## Appendix: Limits and scaling of dopant delivery from a liquid-source bubbler

### 1. Balance and conventions

A carrier gas enters a bubbler at the molar rate $F_c$, takes up vapour from the liquid and leaves at total pressure $P$. The premises are a steady state, an ideal gas mixture, a carrier that neither dissolves nor reacts, and a liquid of uniform temperature $T$ with vapour pressure $p_v(T)$. The saturation efficiency $\varepsilon$ is defined by the vapour's partial pressure at the outlet, $p=\varepsilon p_v$, with $0<\varepsilon\le 1$. The symbol $n$ denotes the molar rate at which vapour leaves. Each vapour molecule is taken to hold one dopant atom, so $n$ is also the molar rate of dopant atoms.

The carrier is conserved, so the outlet stream is $F_c+n$. In an ideal mixture the mole fraction equals the ratio of partial to total pressure:

$$\frac{n}{F_c+n}=y,\qquad y\equiv\frac{\varepsilon p_v}{P}.$$

Solving for $n$ gives the delivery rate

$$n=F_c\,\frac{y}{1-y}=F_c\,\frac{\varepsilon p_v(T)}{P-\varepsilon p_v(T)}. \qquad (1)$$

The carrier's partial pressure $P-\varepsilon p_v$ is positive for $F_c>0$, which restricts (1) to $y<1$. The flow $F_c$ is that of the carrier alone. If the total outlet flow $F_t=F_c+n$ is prescribed instead, the same balance reads $n=yF_t$.

### 2. Dimensional analysis

The quantities $n$, $F_c$, $P$, $p_v$ and $\varepsilon$ involve two independent dimensions, amount per time and pressure. Five quantities and two dimensions leave three dimensionless groups, which may be chosen as

$$r=\frac{n}{F_c},\qquad q=\frac{p_v}{P},\qquad \varepsilon .$$

Dimensional analysis therefore gives $r=f(q,\varepsilon)$. The balance reduces this further, because $q$ and $\varepsilon$ enter through their product $y=\varepsilon q$:

$$r=\frac{y}{1-y}.$$

At fixed $y$ the delivery is proportional to $F_c$. Multiplying $P$ and $p_v$ by a common factor leaves it unchanged.

The logarithmic sensitivities follow from $d\ln r/d\ln y=1/(1-y)$:

$$\frac{\partial\ln n}{\partial\ln p_v}=\frac{\partial\ln n}{\partial\ln\varepsilon}=\frac{1}{1-y},\qquad
\frac{\partial\ln n}{\partial\ln P}=-\frac{1}{1-y}. \qquad (2)$$

Each derivative holds the other parameters of (1) fixed. The magnitude tends to 1 for $y\to0$ and diverges for $y\to1$.

### 3. Pressure, vapour pressure and efficiency

**Dilute regime, $y\ll1$.** The geometric series gives

$$n=F_c\,y\,(1+y+y^2+\dots).$$

The leading law is $n\simeq F_c\varepsilon p_v/P$, linear in $\varepsilon$ and $p_v$ and inverse in $P$. Its ratio to (1) is $1-y$, so it falls short of the full rate by the fraction $y$. A permitted shortfall $\eta$ thus sets the pressure bound $P\ge\varepsilon p_v/\eta$.

**Rich regime, $1-y\ll1$.** Writing (1) as

$$n=\frac{F_c}{1-y}-F_c$$

displays the leading divergence and its correction. In terms of the pressure margin $\Delta P=P-\varepsilon p_v$, the rate is $n=F_c\varepsilon p_v/\Delta P$. At fixed $\varepsilon p_v$, halving the margin doubles the delivery.

**Crossover.** The dilute law $F_cy$ is $1-y$ times the full rate, and the leading rich law $F_c/(1-y)$ is $1/y$ times the full rate. Their logarithmic errors have equal magnitude when $1-y=y$. The crossover is therefore

$$y=\tfrac12,\qquad P_\times=2\varepsilon p_v,\qquad n=F_c. \qquad (3)$$

At this point vapour and carrier leave in equal molar amounts.

**Efficiency near 1.** For $q<1$ set $\varepsilon=1-\zeta$ with small $\zeta$. Expansion of (1) gives

$$n=F_c\frac{q}{1-q}\left[1-\frac{\zeta}{1-q}+O(\zeta^2)\right].$$

A missing fraction $\zeta$ of saturation costs the fraction $\zeta$ of the delivery for $q\to0$, and a fraction larger by $1/(1-q)$ otherwise. For small $\varepsilon$ the dilute expansion applies. The crossover in efficiency, $\varepsilon=1/(2q)$, lies within the permitted range when $\tfrac12\le q<1$.

### 4. Temperature

Let the enthalpy of vaporisation $L$ be constant, the vapour ideal and the liquid's molar volume neglected against that of the vapour. The Clausius–Clapeyron equation then integrates to

$$p_v(T)=p_0\exp\left[-\frac{L}{R}\left(\frac1T-\frac1{T_0}\right)\right],\qquad p_0=p_v(T_0).$$

With $P$ and $\varepsilon$ fixed, $y$ reaches 1 at the temperature $T_*$ given by

$$\frac1{T_*}=\frac1{T_0}-\frac RL\ln\frac{P}{\varepsilon p_0},$$

provided the right-hand side is positive. Define

$$u=\frac LR\left(\frac1T-\frac1{T_*}\right).$$

Then $y=\exp(-u)$, and (1) becomes

$$n=\frac{F_c}{\exp(u)-1},\qquad T<T_*. \qquad (4)$$

The two temperature regimes are the limits of this function.

*Cold liquid, $u\gg1$:* 

$$n=F_c\exp(-u)\,[1+\exp(-u)+\dots].$$

The leading term follows the vapour pressure.

*Near $T_*$, $u\ll1$:* 

$$n=F_c\left(\frac1u-\frac12+\frac u{12}+\dots\right).$$

To express this through temperature, put $\theta=(T_*-T)/T_*$ and $\lambda=L/(RT_*)$. Then $u=\lambda\theta/(1-\theta)$ and $1/u=1/(\lambda\theta)-1/\lambda$, so that

$$\frac n{F_c}=\frac1{\lambda\theta}-\left(\frac1\lambda+\frac12\right)+O(\theta).$$

The crossover $y=\tfrac12$ is at $u=\ln2$, which gives

$$T_\times=\frac{T_*}{1+(\ln2)/\lambda}. \qquad (5)$$

More generally, the dilute law falls short by the fraction $\eta$ at $T_\eta=T_*/[1+\lambda^{-1}\ln(1/\eta)]$.

Differentiating (4) gives the temperature sensitivity at fixed $P$, $F_c$ and $\varepsilon$:

$$\frac{\partial\ln n}{\partial T}=\frac{L}{RT^2(1-y)}. \qquad (6)$$

The factor $L/(RT^2)$ is that of the vapour pressure, and $1/(1-y)$ is the amplification already found in (2).

### 5. Carrier flow and finite contact

At fixed $\varepsilon$, equation (1) is linear in $F_c$ and contains no flow crossover. A crossover appears once $\varepsilon$ is derived from a rate of evaporation. The closure used here is a model: the gas passes along an interface of total area $A$ at constant pressure, and vapour enters it at the molar rate per area $\kappa(q-y_a)$. Here $y_a$ is the local mole fraction after area $a$, and $\kappa$ is independent of flow, pressure and composition. The inlet gas carries no vapour.

Let $r$ now be the local ratio of vapour to carrier flow, so that $y_a=r/(1+r)$. With

$$g=\frac{\kappa a}{F_c},\qquad F_0=\kappa A,\qquad G=\frac{F_0}{F_c},$$

the uptake obeys

$$\frac{dr}{dg}=q-\frac r{1+r},\qquad r(0)=0. \qquad (7)$$

The group $G$ is the additional dimensionless parameter supplied by finite contact. For $q<1$, separation of variables and integration to the outlet give

$$G=\int_0^r\frac{1+s}{q-(1-q)s}\,ds=-\frac r{1-q}-\frac1{(1-q)^2}\ln\left[1-\frac{(1-q)r}q\right]. \qquad (8)$$

Inserting $r=\varepsilon q/(1-\varepsilon q)$ turns this into a relation between contact and efficiency:

$$G=\frac1{(1-q)^2}\ln\frac{1-\varepsilon q}{1-\varepsilon}-\frac{\varepsilon q}{(1-q)(1-\varepsilon q)}. \qquad (9)$$

For $q\to0$ it reduces to $\varepsilon=1-\exp(-G)$.

**Slow flow, $G\to\infty$.** Equation (8) can be rearranged as

$$1-\frac{(1-q)r}{q}=\exp[-(1-q)^2G-(1-q)r].$$

The right-hand side vanishes in the limit, so $(1-q)r\to q$. Inserting this value in the exponent gives the leading correction:

$$n\simeq F_c\frac q{1-q}\left\{1-\exp[-q-(1-q)^2G]\right\}.$$

The stream saturates, and delivery is proportional to carrier flow up to an exponentially small deficit.

**Fast flow, $G\to0$.** Equation (7) has initial slope $q$ and initial second derivative $-q$. Hence $r=qG-qG^2/2+\dots$, or

$$n=F_0q\left(1-\frac{F_0}{2F_c}+\dots\right).$$

Delivery tends to the ceiling $F_0p_v/P$, set by the interface. For any $G>0$ the slope of $r$ is below $q$ once $r>0$, so $n<F_0q$ at every finite flow.

**Crossover.** The leading slow-flow and fast-flow laws meet when $F_cq/(1-q)=F_0q$, at

$$F_\times=F_0(1-q). \qquad (10)$$

For $q\to0$ the rate there is $1-\exp(-1)$ times the common value of the two asymptotes.

The local flow exponent follows from $n=F_cr(G)$ and $dr/dG=q(1-\varepsilon)$:

$$\frac{\partial\ln n}{\partial\ln F_c}=1-\frac{G(1-\varepsilon)(1-\varepsilon q)}{\varepsilon}. \qquad (11)$$

It runs from 1 at slow flow to 0 at fast flow. The derivative holds $P$, $p_v$ and $F_0$ fixed and lets $\varepsilon$ respond.

### 6. Finite contact at the rich limit

The divergence of (1) at $y=1$ was obtained with $\varepsilon$ held fixed. Fixed contact gives a different limit. Assume that evaporation remains confined to the interface $A$ as $P$ approaches $p_v$. At $q=1$ equation (7) becomes $(1+r)\,dr/dg=1$, hence $r+r^2/2=G$ and

$$n=F_c\left(\sqrt{1+\frac{2F_0}{F_c}}-1\right),\qquad P=p_v. \qquad (12)$$

The rate is finite. For $F_c\ll F_0$ it is $n\simeq\sqrt{2F_0F_c}-F_c$, so the linear flow law is replaced by a square root. For $F_c\gg F_0$ it tends to $F_0$, in agreement with the ceiling at $q=1$.

The width of the region in which contact limits the divergence follows from (8). Set $\delta=1-q$ and let $\delta\to0$ and $G\to\infty$ with $\delta^2G$ fixed. Then $\sigma=\delta r$ obeys

$$\delta^2G=-\sigma-\ln(1-\sigma). \qquad (13)$$

For large $\delta^2G$ this gives $\sigma\to1$, which is the saturated law $r\simeq1/\delta$. For small $\delta^2G$ it gives $\sigma^2/2\simeq\delta^2G$, which is $r\simeq\sqrt{2G}$. The two leading forms meet at

$$\delta_\times=\frac1{\sqrt{2G}}=\sqrt{\frac{F_c}{2F_0}}.$$

A smaller carrier flow or a larger interface therefore narrows the contact-limited region.

### 7. Map of the regimes

| Parameter | One limit | Other limit | Crossover |
|---|---|---|---|
| $P$, at fixed $\varepsilon$ | large: $F_c\varepsilon p_v/P$ | near $\varepsilon p_v$: $F_c\varepsilon p_v/\Delta P$ | $2\varepsilon p_v$ |
| $p_v$, at fixed $\varepsilon$ | small: $F_c\varepsilon p_v/P$ | near $P/\varepsilon$: $F_c/(1-y)$ | $P/(2\varepsilon)$ |
| $T$, at fixed $\varepsilon$ | cold: $F_c\exp(-u)$ | near $T_*$: $F_c/(\lambda\theta)$ | $T_*/[1+(\ln2)/\lambda]$ |
| $F_c$, at fixed $F_0$, $q<1$ | small: $F_cq/(1-q)$ | large: $F_0q$ | $F_0(1-q)$ |
| $1-q$, at fixed large $G$ | above $\delta_\times$: $F_c/(1-q)$ | below $\delta_\times$: $\sqrt{2F_0F_c}$ | $1/\sqrt{2G}$ |

In the last row both limits also require $1-q\ll1$.

### 8. Numbers for a model PBr$_3$ source with argon carrier

The operating point is 298.15 K, a total pressure of 100 kPa and an argon flow of 1.0 × 10⁻⁴ mol/s. The liquid is a model source with one phosphorus atom per molecule, as in the formula PBr$_3$. Its assumed parameters are a vapour pressure of 400 Pa at the operating temperature, a constant vaporisation enthalpy of 42 kJ/mol and an efficiency of 0.9 at the operating point. The results below belong to this model.

**Operating point.** The outlet mole fraction is $y=$ 0.00360, and (1) gives

$$n=3.61 × 10⁻⁷\ \text{mol/s},$$

or 2.18 × 10¹⁷ phosphorus atoms per second. The dilute law gives 3.60 × 10⁻⁷ mol/s and falls short by 0.360 per cent. The source thus operates in the dilute regime.

**Temperature.** With $\varepsilon$ and $P$ fixed, (6) gives a sensitivity of 5.70 per cent per kelvin. To first order, a change of 1 per cent in delivery corresponds to a temperature change of 0.175 K. The singular temperature is $T_*=$ 446.4 K, with $\lambda=$ 11.3. The crossover (5) lies at 420.6 K, and the dilute law falls short by one tenth at 370.9 K.

**Carrier flow.** Equation (9) converts the assumed efficiency into $G=$ 2.31, hence $F_0=$ 2.31 × 10⁻⁴ mol/s. The crossover flow (10) is 2.30 × 10⁻⁴ mol/s, above the operating flow, and the delivery ceiling is 9.26 × 10⁻⁷ mol/s. The local exponent (11) is 0.744: at fixed contact, a 1 per cent rise in carrier flow raises delivery by 0.744 per cent to first order. Solving (9) at larger flows, with $F_0$ fixed, gives the following values.

| Flow relative to operating flow | $\varepsilon$ | $n$ (mol/s) |
|---|---|---|
| 1 | 0.9 | 3.61 × 10⁻⁷ |
| 2 | 0.684 | 5.49 × 10⁻⁷ |
| 4 | 0.439 | 7.03 × 10⁻⁷ |
| 8 | 0.251 | 8.04 × 10⁻⁷ |

An eightfold flow therefore multiplies the delivery by 2.22.

**Total pressure.** At the assumed efficiency, the pressure crossover (3) is 720 Pa. The next table compares delivery at fixed $\varepsilon$ with delivery at fixed $F_0$. Temperature and carrier flow keep their operating values.

| $P$ (kPa) | $n/F_c$, fixed $\varepsilon$ | $\varepsilon$, fixed $F_0$ | $n/F_c$, fixed $F_0$ |
|---|---|---|---|
| 100 | 0.00361 | 0.9 | 0.00361 |
| 10 | 0.0373 | 0.890 | 0.0369 |
| 1 | 0.562 | 0.770 | 0.445 |
| 0.5 | 2.57 | 0.636 | 1.04 |

The last two pressures lie on opposite sides of the fixed-efficiency crossover. At fixed contact the efficiency falls from row to row as the pressure is lowered, and the delivery in the last row stays below its fixed-efficiency value. At $P=p_v$, equation (12) gives the finite ratio $n/F_c=$ 1.37.

Total pressure $P$ is varied in the plot of $n/F_c$, with the vapour pressure held at 400 Pa and the carrier flow at 1.0 × 10⁻⁴ mol/s; the curves keep either $\varepsilon=$ 0.9 or $F_0=$ 2.31 × 10⁻⁴ mol/s fixed. The curves draw together at high pressure, where the dilute law holds. Towards low pressure the fixed-efficiency curve climbs steeply away from the dilute law, while the fixed-contact curve rises much less.

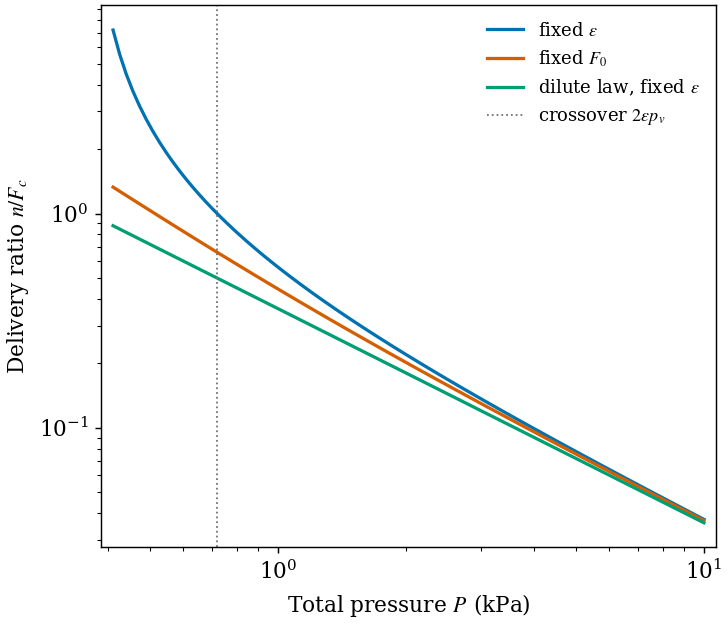

